Problem 1. Spin eigenfunctions from bonds

Lecturer: Take N electrons, numbered 1 to N, with orthonormal spin functions α and β, and measure spin in units of ħ. A bond is the unnormalised pair function

(ij) = α(i)β(j) − β(i)α(j) = −(ji).

A spin-bonded function Φ is a product of g bonds on disjoint pairs, each written with the smaller number first, and of α for each remaining electron. Show that Φ has total spin S = N/2 − g and projection M = S.

Solution

Student: Each bond contributes 0 to M and each unpaired α contributes 1/2, so M = N/2 − g. But that projection also allows any larger total spin.

Lecturer: Apply the total raising operator Ŝ₊. It annihilates α and turns a bond into α(i)α(j) − α(i)α(j) = 0, so Ŝ₊Φ = 0. Then Ŝ² = Ŝ₋Ŝ₊ + Ŝz(Ŝz + 1) gives Ŝ²Φ = S(S + 1)Φ. We work in the space V(N,S) of all spin functions with spin S and M = S. The other members of each multiplet follow by lowering.

Problem 2. Counting

Lecturer: Find the dimension f(N,S) of V(N,S).

Solution

Student: I would count the bonded functions. Dividing N! by the orderings within bonds, among bonds and among unpaired spins gives N!/[2ᵍ g! (2S)!], which is 15 for five electrons with S = 1/2.

Lecturer: That count presupposes independence. Add the electrons one at a time instead. By the addition of angular momenta, a multiplet of spin S′ yields one of spin S′ + 1/2 and, if S′ > 0, one of spin S′ − 1/2. Call these steps U and D. Each multiplet is thus labelled by a branching path: N steps that start at 0, never go below 0 and end at S. The number of paths obeys

f(N,S) = f(N − 1, S − 1/2) + f(N − 1, S + 1/2),

with f(1,1/2) = 1 and no paths ending at −1/2. Write C(N,g) for the binomial coefficient, zero for negative g. Then

f(N,S) = C(N,g) − C(N,g − 1), with g = N/2 − S.   (1)

This expression satisfies the recursion by Pascal's rule, equals 1 for one electron, and vanishes at S = −1/2, where the two coefficients are equal. Induction on N proves it. For singlets with N = 2n, C(2n,n − 1) = C(2n,n) n/(n + 1), so

f(2n,0) = (2n)!/[n!(n + 1)!].   (2)

For five-electron doublets, f = C(5,2) − C(5,1) = 5, so your functions are dependent.

Problem 3. The relation between bonded functions

Lecturer: For four different electrons, prove

(ab)(cd) + (ac)(db) + (ad)(bc) = 0.   (3)

Solution

Lecturer: Replace α(i) by 1 and β(i) by a variable xᵢ. Different spin products become different monomials, so two spin functions are equal when their polynomials are. A bond becomes (ij) = xⱼ − xᵢ. Put (ab) = u, (bc) = v and (cd) = w. Then (ac) = u + v, (db) = −(v + w) and (ad) = u + v + w, and the left side is

uw − (u + v)(v + w) + (u + v + w)v = 0.

Student: That needs four paired electrons. It says nothing about an unpaired one.

Lecturer: Introduce a pole P, an extra point that carries no electron and counts as number N + 1. Join every unpaired electron to it by defining (iP) = α(i), whose polynomial is 1. From (ac) = u + v we get (ac)α(b) = (ab)α(c) + α(a)(bc). This relation and (3) are then a single rule:

(ac)(bd) = (ab)(cd) + (ad)(bc), for a < b < c < d,   (4)

where d may be P.

Problem 4. Removing crossings

Lecturer: Place 1, …, N, P in that order on a circle and draw a straight chord for every factor (ij) or (iP). Chords that meet at P do not count as crossing. Show that every bonded function is a sum of functions with non-crossing diagrams.

Solution

Student: Two crossing chords have the form (ac)(bd) with a < b < c < d, so (4) uncrosses them. But the new chords may cross others. Why should the process stop?

Lecturer: Follow the total chord length. Let ac and bd meet at X. The triangle inequality gives |ab| < |aX| + |Xb| and |cd| < |cX| + |Xd|, hence

|ab| + |cd| < |ac| + |bd|.

Likewise |ad| + |bc| < |ac| + |bd|. Both new diagrams are strictly shorter than the old one. There are finitely many diagrams, so every sequence of replacements ends, and it ends at a diagram with no crossing left.

Problem 5. Diagrams and paths

Lecturer: Map the non-crossing diagrams one-to-one on the branching paths.

Solution

Lecturer: Read the electrons from 1 to N. Write D at the larger end of each bond and U at every other electron. Each D is preceded by its partner U, so the path never goes below 0. It ends at (N − 2g)/2 = S.

Student: That is not one-to-one. Both (13)(24) and (14)(23) give UUDD.

Lecturer: The first is crossed. To invert the map, read a path from the left and join each D to the nearest earlier U that is still free. One exists because the path stays non-negative. Join the 2S leftover U's to P. When this rule forms (ij), the electrons between i and j are already bonded among themselves, so no chord crosses (ij). Every path therefore comes from a non-crossing diagram.

Conversely, take a bond (ij) in any non-crossing diagram. The electrons between i and j must be bonded among themselves, since a chord leaving that interval would cross (ij). Hence i is the nearest free U when j is read, and the rule rebuilds the diagram. There are thus f(N,S) non-crossing diagrams.

Problem 6. Rumer's theorem

Lecturer: Prove that the non-crossing functions form a basis of V(N,S).

Solution

Student: Their number is right, but Problem 4 shows that they span the bonded functions, which might fill less than V(N,S). There could be further relations.

Lecturer: Give each monomial a weight, the sum of its indices. In a product of factors xⱼ − xᵢ with i < j, the unique heaviest monomial takes the larger index from every bond and has coefficient +1. Call it the leading monomial. It lists the D steps of the path, so by Problem 5 different non-crossing diagrams have different leading monomials.

Suppose a combination of non-crossing functions vanishes. Among those with nonzero coefficient, choose one whose leading monomial has the greatest weight. In another participating function this monomial cannot be the leading one, since those differ. Nor can it be a lighter term, since that function would then have a heavier leading monomial. Nothing cancels it, which is a contradiction.

We have f(N,S) independent functions in a space of that dimension. This is Rumer's theorem: the non-crossing spin-bonded functions, with unpaired spins joined to a pole, are a basis of V(N,S). Their number is (1), or (2) for singlets.

Problem 7. The doublets of the pentadienyl radical

Lecturer: Model the π system of pentadienyl as a chain of five orthonormal orbitals φ₁, …, φ₅, each assumed to hold one electron. List the Rumer basis for S = 1/2 and expand (14)(25)α(3) in it.

Solution

Student: Electrons are identical. A bond between electron 1 and electron 2 cannot describe a state.

Lecturer: Multiply the spin function by φ₁(1)…φ₅(5) and antisymmetrise. Up to a common factor, each spin product becomes the determinant a†(1,σ₁)…a†(5,σ₅)|0⟩, where a†(i,σ) creates an electron of spin σ in φᵢ. These determinants are orthonormal, and the antisymmetriser commutes with the total spin. Spin and linear relations therefore carry over, and the numbers now label orbitals. The five paths give

UDUDU: Φ₁ = (12)(34)α(5)
UDUUD: Φ₂ = (12)α(3)(45)
UUDUD: Φ₃ = α(1)(23)(45)
UUDDU: Φ₄ = (14)(23)α(5)
UUUDD: Φ₅ = α(1)(25)(34).

Three have bonds between neighbours alone, and two contain a long bond. For the crossed function, apply (4) first to the two bonds and then to the chord from 3 to P:

(14)(25)α(3) = Φ₂ + (15)(24)α(3)
= Φ₂ + (15)(23)α(4) + (15)α(2)(34).

Student: The bonds in those last two terms do not cross, yet neither term is on your list.

Lecturer: Their chords to P cross (15). Using (15)α(4) = (14)α(5) + α(1)(45) and (15)α(2) = (12)α(5) + α(1)(25), we obtain

(14)(25)α(3) = Φ₁ + Φ₂ + Φ₃ + Φ₄ + Φ₅.

Problem 8. Energies and spin distribution

Lecturer: Assume a single exchange constant J > 0 between neighbours, with the Hamiltonian

H = J Σ (sᵢ·sᵢ₊₁ − 1/4), summed over i = 1, …, 4.

Find this model's doublet energies and the spin populations ρᵢ = ⟨2sz(i)⟩ of its lowest doublet.

Solution

Lecturer: Let Tᵢ exchange spins i and i + 1. It is +1 on their triplet and −1 on their singlet, where sᵢ·sᵢ₊₁ is 1/4 and −3/4. Hence H = −JK/2 with K = Σ (1 − Tᵢ).

If a basis function contains the bond between i and i + 1, then 1 − Tᵢ doubles it. Otherwise Tᵢ makes the chords at i and i + 1 cross. By (4), 1 − Tᵢ then gives minus the function in which i is joined to i + 1 and their former partners are joined to each other. Summing over i,

KΦ₁ = 4Φ₁ − Φ₂ − Φ₄
KΦ₂ = 4Φ₂ − Φ₁ − Φ₃
KΦ₃ = 4Φ₃ − Φ₂ − Φ₅
KΦ₄ = 2Φ₄ − 2Φ₁ − Φ₃
KΦ₅ = 2Φ₅ − 2Φ₃ − Φ₁.

Student: That matrix is not symmetric, and the basis is not orthogonal. Φ₁ and Φ₂ have four terms each and share two with opposite signs, so their normalised overlap is −1/2. Don't we need the overlap matrix?

Lecturer: Independence is enough to compare coefficients in KΨ = kΨ, and Problem 6 supplies it. The reflection i → 6 − i fixes Φ₂, swaps Φ₁ with Φ₃ and swaps Φ₄ with Φ₅. For the even combination

Ψ = Φ₁ + Φ₃ − pΦ₂ − q(Φ₄ + Φ₅),

the coefficients of Φ₂, Φ₄ and Φ₁ give p = 2/(k − 4), q = 1/(k − 2) and k = 4 + p + 3q. Eliminating p and q,

k³ − 10k² + 27k − 16 = 0.

For the odd combination Φ₁ − Φ₃ − r(Φ₄ − Φ₅), they give r = 1/(k − 2) and k = 4 + r, so k = 3 ± √2. The energies E = −Jk/2 are

E/J = −2.928 (even)
E/J = −2.207 (odd)
E/J = −1.661 (even)
E/J = −0.793 (odd)
E/J = −0.411 (even).

These five distinct levels exhaust V(5,1/2). The lowest has k = 5.856, p = 1.078 and q = 0.259.

Student: Every basis function has its unpaired spin on site 1, 3 or 5. Then sites 2 and 4 should carry no spin.

Lecturer: An expectation value includes cross terms between the functions. Expand Ψ in the orthonormal spin products:

Ψ = (2 + p + 2q)x₂x₄ + p x₁x₅ − q(x₁x₂ + x₄x₅) − (1 + p)(x₁x₄ + x₂x₅) + (1 + q)(x₁x₃ + x₃x₅ − x₂x₃ − x₃x₄).

Its squared norm is

Z = (2 + p + 2q)² + p² + 2q² + 2(1 + p)² + 4(1 + q)².

The terms containing xᵢ have spin β on site i, and ρᵢ is 1 minus twice their probability:

ρ₁ = ρ₅ = 1 − 2[p² + q² + (1 + p)² + (1 + q)²]/Z = 0.512
ρ₂ = ρ₄ = 1 − 2[(2 + p + 2q)² + q² + (1 + p)² + (1 + q)²]/Z = -0.294
ρ₃ = 1 − 8(1 + q)²/Z = 0.566.

The five populations sum to 2M = 1. In the lowest doublet of this pentadienyl model, sites 1, 3 and 5 carry an excess of α spin, and sites 2 and 4 carry an excess of β spin.

Compare the full populations of the lowest doublet, drawn as one step per site, with those obtained from the same p and q by dropping the cross terms between the Rumer functions in both the expectation value and the norm. Without cross terms, sites 1 and 5 each carry 0.324, site 3 carries 0.352, and sites 2 and 4 carry nothing, as you expected. The cross terms lower sites 2 and 4 to -0.294 and raise the other three, so the sign alternates along the chain.

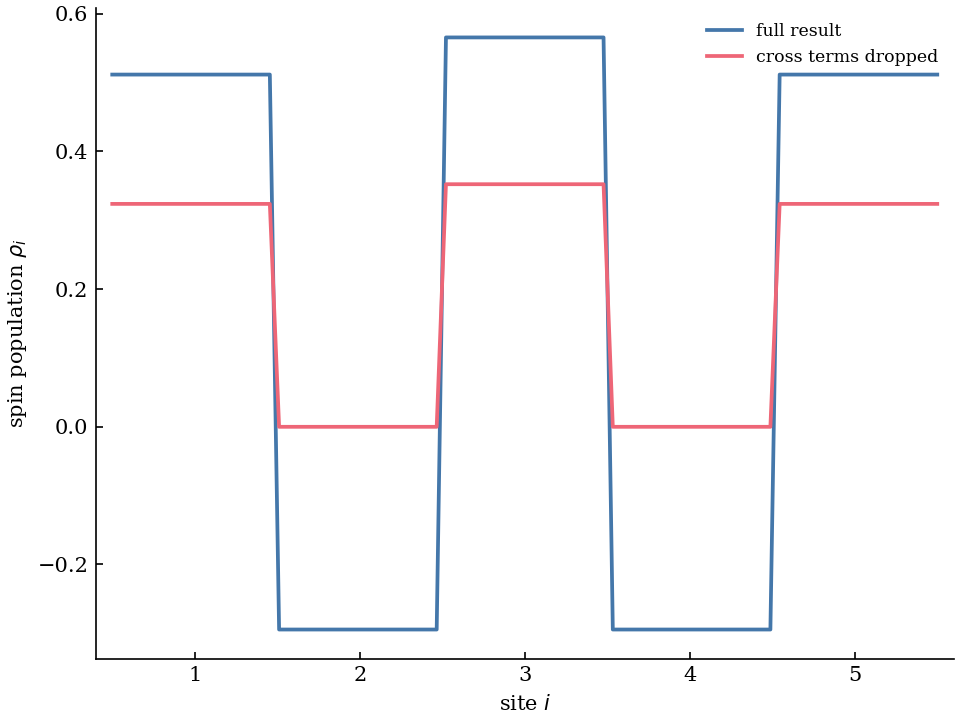

